\section{Rayleigh pitches of a mask grating}

A Rayleigh pitch of a grating is a pitch at which one diffraction order travels exactly along the surface, so that this order propagates on one side of the pitch and decays on the other. This appendix derives the Rayleigh pitches of the first transmitted orders from Maxwell's equations. It then shows, in a solvable sheet model of an absorbing grating, that the diffraction amplitudes have an infinite slope there.

\subsection{Premises and conventions}

The fields are time-harmonic with the factor $e^{-i\omega t}$, which is suppressed. The vacuum wavelength is $\lambda$, the vacuum wavenumber is $k_0=2\pi/\lambda=\omega/c$, and $Z_0=\sqrt{\mu_0/\varepsilon_0}$ is the vacuum impedance. The premises are as follows.

\begin{enumerate}
\item The mask is linear, constant in time, periodic in $x$ with pitch $p$, and invariant in $y$. It ends at the plane $z=0$.
\item The exit half-space $z>0$ is homogeneous, lossless and non-magnetic, with real refractive index $n>0$. It contains no sources.
\item A plane wave in air, whose index is set to 1, arrives in the $xz$ plane at the angle $\theta$ to the $z$ axis and travels towards $+z$. The direction of $x$ is chosen such that $s=\sin\theta\ge 0$, and $s<n$ is assumed.
\item All interfaces between the air on the entrance side and the grating are planes of constant $z$.
\item The scattering problem has one bounded solution for each incident wave.
\end{enumerate}

By premise 4, Snell's law keeps the tangential wavenumber $k_0s$ unchanged on the way through a plane-parallel substrate. The angle $\theta$ in air therefore fixes the phase $e^{ik_0sx}$ with which the grating is illuminated, whatever the substrate index.

\subsection{Orders from periodicity}

Let $U(x,z)$ be any Cartesian component of the electric or magnetic field. It does not depend on $y$, because a shift along $y$ changes neither the mask nor the incident wave, and the solution is unique.

Shift the whole arrangement by one pitch along $x$. The mask is unchanged, and the incident wave is multiplied by $e^{ik_0sp}$. By linearity and uniqueness the total field is multiplied by the same factor:
\begin{equation}
U(x+p,z)=e^{ik_0sp}\,U(x,z).
\label{eq:floquet}
\end{equation}
Hence $e^{-ik_0sx}U(x,z)$ has period $p$ in $x$ and can be expanded in a Fourier series with terms $e^{2\pi imx/p}$. Since $2\pi m/p=k_0m\lambda/p$, the field is
\begin{equation}
U(x,z)=\sum_{m=-\infty}^{\infty}u_m(z)\,e^{ik_0\alpha_mx},
\qquad
\alpha_m=s+\frac{m\lambda}{p}.
\label{eq:orders}
\end{equation}
The integer $m$ is the diffraction order. With this sign convention a positive order is deflected towards the side to which the incident wave already leans.

In the exit half-space Maxwell's equations give the Helmholtz equation
\begin{equation}
\frac{\partial^2U}{\partial x^2}+\frac{\partial^2U}{\partial z^2}+n^2k_0^2U=0.
\label{eq:helmholtz}
\end{equation}
Multiply it by $e^{-ik_0\alpha_mx}/p$ and integrate over one pitch. Two integrations by parts move the $x$ derivatives onto the exponential, and the boundary terms cancel because of Eq.~\eqref{eq:floquet}. Each order then obeys its own equation,
\begin{equation}
\frac{d^2u_m}{dz^2}+k_0^2\left(n^2-\alpha_m^2\right)u_m=0.
\label{eq:ode}
\end{equation}

\subsection{Which orders propagate}

Define the normalised longitudinal wavenumber
\begin{equation}
\gamma_m=
\begin{cases}
\sqrt{n^2-\alpha_m^2}, & |\alpha_m|\le n,\\[2pt]
i\sqrt{\alpha_m^2-n^2}, & |\alpha_m|>n.
\end{cases}
\label{eq:gamma}
\end{equation}
For $\gamma_m\neq0$ the solutions of Eq.~\eqref{eq:ode} are $e^{ik_0\gamma_mz}$ and $e^{-ik_0\gamma_mz}$. If $|\alpha_m|<n$, the second is a wave that comes in from $z=+\infty$, and it is absent because there are no sources there. If $|\alpha_m|>n$, the second grows without bound and is excluded by premise 5. For $\gamma_m=0$ the solutions are a constant and a term linear in $z$, of which the bounded one is the constant. In all three cases
\begin{equation}
u_m(z)=u_m(0)\,e^{ik_0\gamma_mz}.
\label{eq:um}
\end{equation}

The power that an order carries away from the mask follows from the Poynting vector. Its time-averaged $z$ component is
\begin{equation}
S_z=\tfrac12\,\mathrm{Re}\left(E_xH_y^*-E_yH_x^*\right).
\label{eq:poynting}
\end{equation}
Because nothing depends on $y$, the two curl equations give
\begin{equation}
H_x=\frac{i}{k_0Z_0}\frac{\partial E_y}{\partial z},
\qquad
E_x=-\frac{iZ_0}{k_0n^2}\frac{\partial H_y}{\partial z}.
\label{eq:curl}
\end{equation}
Let $E_y$ and $H_y$ have the order amplitudes $T_m$ and $P_m$ at $z=0$. Insert Eqs.~\eqref{eq:um} and \eqref{eq:curl} into Eq.~\eqref{eq:poynting} and average over one pitch. Products of different orders $m$ and $l$ contain $e^{2\pi i(m-l)x/p}$ and average to zero. What remains is
\begin{equation}
\langle S_z\rangle=\sum_m\mathrm{Re}(\gamma_m)
\left(\frac{|T_m|^2}{2Z_0}+\frac{Z_0|P_m|^2}{2n^2}\right)
e^{-2k_0\,\mathrm{Im}(\gamma_m)z}.
\label{eq:flux}
\end{equation}
An order with $|\alpha_m|>n$ has an imaginary $\gamma_m$, so it decays with $z$ and contributes nothing to the sum. An order with $|\alpha_m|<n$ has a real positive $\gamma_m$ and transports power to any distance if its amplitude is not zero. For both polarisations, order $m$ can therefore propagate in the exit medium if and only if
\begin{equation}
\left|\,\sin\theta+\frac{m\lambda}{p}\right|<n .
\label{eq:criterion}
\end{equation}

\subsection{The Rayleigh pitches of the first orders}

For $m=+1$ the quantity inside the modulus is positive, and Eq.~\eqref{eq:criterion} reads $\lambda/p<n-\sin\theta$. The right side is positive by premise 3, so the inequality can be inverted to $p>p_+$ with
\begin{equation}
p_+=\frac{\lambda}{n-\sin\theta}.
\label{eq:pplus}
\end{equation}

For $m=-1$ the criterion consists of two inequalities,
\begin{equation}
-n<\sin\theta-\frac{\lambda}{p}<n .
\label{eq:minus}
\end{equation}
The right one holds for every pitch, because $\sin\theta<n$ and $\lambda/p>0$. The left one reads $\lambda/p<n+\sin\theta$, which is $p>p_-$ with
\begin{equation}
p_-=\frac{\lambda}{n+\sin\theta}.
\label{eq:pminus}
\end{equation}

Since $p_-\le p_+$, a shrinking pitch first extinguishes the order $+1$ at $p_+$ and then the order $-1$ at $p_-$. Between the two pitches one first order propagates. At normal incidence both orders pass off together at
\begin{equation}
p_R=\frac{\lambda}{n}.
\label{eq:pR}
\end{equation}

\subsection{Square-root law at a Rayleigh pitch}

The way in which $\gamma_{\pm1}$ reaches zero decides how the amplitudes behave. For the order $+1$, write $n^2-\alpha_1^2=(n-\alpha_1)(n+\alpha_1)$. With $\lambda=(n-s)p_+$ the first factor becomes $n-s-\lambda/p=(n-s)(p-p_+)/p$, so that
\begin{equation}
\gamma_{+1}^2=(n-s)\,\frac{p-p_+}{p}\left(n+s+\frac{\lambda}{p}\right).
\label{eq:factor}
\end{equation}
At $p=p_+$ the last bracket equals $2n$. The same steps for the order $-1$, with $n+\alpha_{-1}=(n+s)(p-p_-)/p$, give the corresponding result. To leading order in the distance from the Rayleigh pitch,
\begin{equation}
\gamma_{\pm1}^2\simeq2n\,(n\mp s)\,\frac{p-p_\pm}{p_\pm}.
\label{eq:sqrt}
\end{equation}
Thus $\gamma_{\pm1}$ is proportional to $\sqrt{p-p_\pm}$ above the Rayleigh pitch and to $i\sqrt{p_\pm-p}$ below it. Its derivative with respect to $p$ diverges as $|p-p_\pm|^{-1/2}$ from both sides.

\subsection{Amplitudes in a sheet model}

An amplitude that depends on $\gamma_{\pm1}$ with a non-zero slope inherits this divergence. The following model shows that dependence explicitly. The absorber is an infinitely thin sheet at $z=0$ with the surface conductivity $\sigma(x)$, between a substrate of real index $n_s$ at $z<0$ and the exit medium. The incident wave is normal to the sheet, with $E_y=e^{ik_0n_sz}$ in the substrate. The normalised conductivity is
\begin{equation}
Z_0\sigma(x)=a+2b\cos\frac{2\pi x}{p},
\qquad a\ge2b>0,
\label{eq:sheet}
\end{equation}
which is nowhere negative, so the sheet absorbs and does not amplify.

The field $E_y$ is continuous across the sheet. The surface current $\sigma E_y$ makes $H_x$ jump by $\sigma E_y$, and with Eq.~\eqref{eq:curl} this becomes
\begin{equation}
\left.\frac{\partial E_y}{\partial z}\right|_{0^+}
-\left.\frac{\partial E_y}{\partial z}\right|_{0^-}
=-ik_0Z_0\sigma(x)\,E_y .
\label{eq:jump}
\end{equation}
Let $\beta_m$ be the quantity $\gamma_m$ of Eq.~\eqref{eq:gamma} with $n$ replaced by $n_s$. The reflected orders have the form $R_me^{-ik_0\beta_mz}$, and continuity gives $R_m=T_m-\delta_{m0}$. The derivative of order $m$ is then $ik_0\gamma_mT_m$ above the sheet and $ik_0(2n_s\delta_{m0}-\beta_mT_m)$ below it. The cosine couples neighbouring orders, and Eq.~\eqref{eq:jump} turns into
\begin{equation}
(a+\gamma_m+\beta_m)\,T_m+b\,(T_{m-1}+T_{m+1})=2n_s\delta_{m0}.
\label{eq:system}
\end{equation}

The model retains the orders $|m|\le M$ with a finite $M\ge2$. Elimination starts at the outermost order and proceeds inwards. For $m\ge1$ it gives $T_m=-(b/D_m)T_{m-1}$ with
\begin{equation}
D_M=a+\gamma_M+\beta_M,
\qquad
D_m=a+\gamma_m+\beta_m-\frac{b^2}{D_{m+1}} .
\label{eq:recursion}
\end{equation}
At normal incidence $\gamma_{-m}=\gamma_m$ and $\beta_{-m}=\beta_m$, so the negative orders yield the same $D_m$. The equations for $m=0$ and $m=1$ then give
\begin{equation}
T_0=\frac{2n_s}{a+n+n_s-2b^2/D_1},
\qquad
T_{\pm1}=-\frac{b}{D_1}\,T_0 .
\label{eq:T0}
\end{equation}

No denominator vanishes. The real parts of $\gamma_m$ and $\beta_m$ are not negative, so $\mathrm{Re}\,D_M\ge a>b$. If $\mathrm{Re}\,D_{m+1}\ge b$, then $|D_{m+1}|\ge b$ and $\mathrm{Re}\,D_m\ge a-b\ge b$, which completes an induction down to $m=1$. The denominator of $T_0$ consequently has a real part of at least $a-2b+n+n_s>0$.

Now let $p$ approach $p_R=\lambda/n$, and assume that $n_s/n$ is not an integer. At $p_R$ one has $\alpha_m=mn$, so $\gamma_{\pm1}$ vanishes, while $\gamma_m$ for $|m|\ge2$ and every $\beta_m$ are non-zero and smooth in $p$. Therefore $D_1=D_R+\gamma_1+O(|p-p_R|)$, where $D_R$ is the value of $D_1$ at $p_R$. Differentiation of Eq.~\eqref{eq:T0} with respect to $D_1$ gives $dT_0/dD_1=-b^2T_0^2/(n_sD_1^2)$. With $T_R$ for the value of $T_0$ at $p_R$,
\begin{equation}
T_0=T_R-\frac{b^2T_R^2}{n_sD_R^2}\,\gamma_1+O(|p-p_R|),
\qquad
\gamma_1\simeq n\sqrt{\frac{2(p-p_R)}{p_R}} .
\label{eq:cusp}
\end{equation}
Below $p_R$ the root is taken as positive imaginary. The coefficient of $\gamma_1$ is not zero, so $|dT_0/dp|$ diverges as $|p-p_R|^{-1/2}$ on both sides. For the first orders, Eq.~\eqref{eq:T0} can be written as
\begin{equation}
T_{\pm1}=-\frac{2n_sb}{(a+n+n_s)D_1-2b^2},
\label{eq:T1}
\end{equation}
whose derivative with respect to $D_1$ is also non-zero, and the same divergence follows. This is the precise sense in which the diffraction amplitudes of the model vary sharply at the Rayleigh pitch: they stay finite and continuous, but their slope does not stay finite.

By Eq.~\eqref{eq:flux}, the fraction of the incident power carried by each propagating first order is
\begin{equation}
\eta_{\pm1}=\frac{\gamma_1}{n_s}\,|T_{\pm1}|^2 .
\label{eq:eta}
\end{equation}
It rises from zero in proportion to $\sqrt{p-p_R}$, because $T_{\pm1}$ itself is non-zero at $p_R$.

\subsection{Numerical illustration}

Consider a chrome grating at the vacuum wavelength 193 nm with normal incidence and exit into air, so that $\theta=0$ and $n=1$. Equation~\eqref{eq:pR} places the common Rayleigh pitch of both first orders at 193 nm. This value depends on neither the chrome nor the substrate.

At a pitch of 196 nm the first orders propagate at $\arcsin(\lambda/p)=$ 80.0 degrees to the normal. At a pitch of 190 nm they are evanescent, and their amplitude falls by the factor $e$ over the distance $1/(k_0|\gamma_1|)=$ 172 nm from the mask.

For the amplitudes, the chrome is represented by the sheet model with assumed parameters $a=$ 4 and $b=$ 2, an assumed substrate index $n_s=$ 1.5, and $M=3$. The following values are those of the model. At the pitch of 196 nm each first order carries 0.790 \% of the power incident on the sheet. The squared zero-order amplitude $|T_0|^2$ is 0.3952 at the Rayleigh pitch and 0.3781 at a pitch larger by 10 nm. The first 0.1 nm of this interval make up 1.0 \% of its length but contribute 11.3 \% of the change in $|T_0|^2$, as the square-root onset in Eq.~\eqref{eq:cusp} requires.

The expansion in Eq.~\eqref{eq:cusp} gives a drop of $|T_0|^2$ from its value $|T_R|^2$ at the Rayleigh pitch that is proportional to $\sqrt{|p-p_R|}$ on each side; the figure compares this leading term with the full sheet model for $\lambda=$ 193 nm, $n=$ 1, $a=$ 4, $b=$ 2, $n_s=$ 1.5 and $M=3$. On the logarithmic axes both laws are straight lines of slope 1/2, and the model follows them close to $p_R$, with the larger drop on the side $p>p_R$. Towards a distance of 10 nm the model departs from the lines, to a smaller drop than the law above $p_R$ and to a larger one below it.

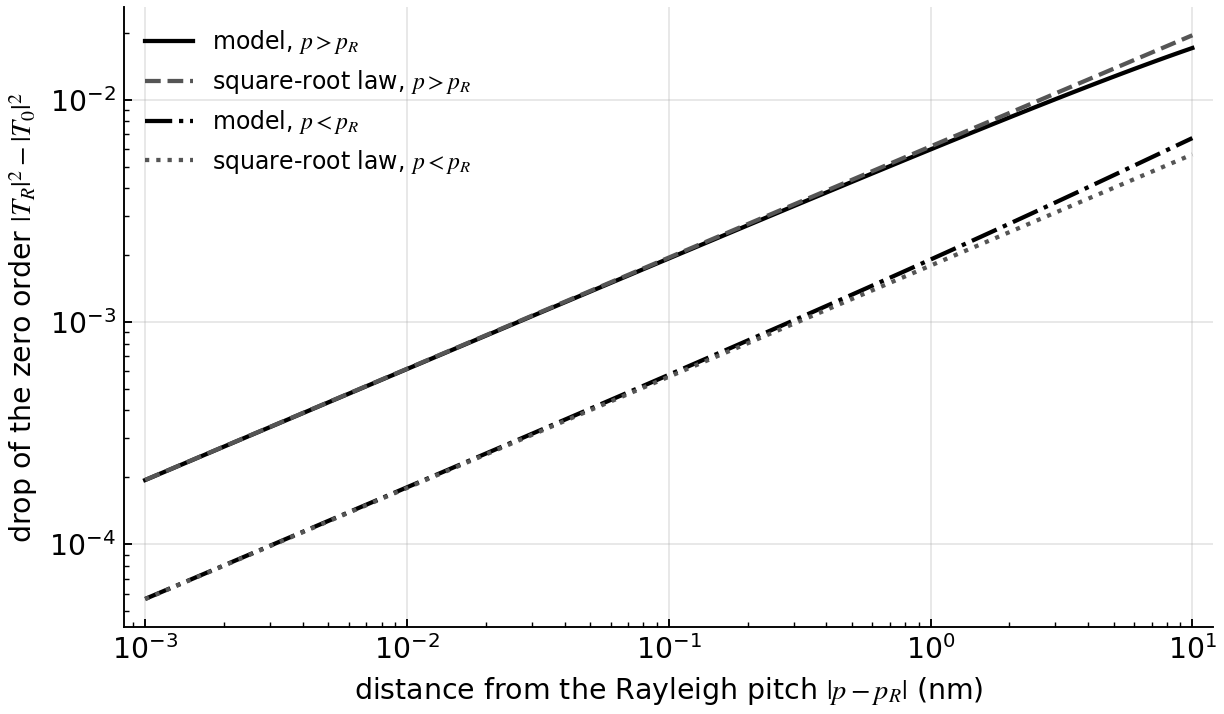

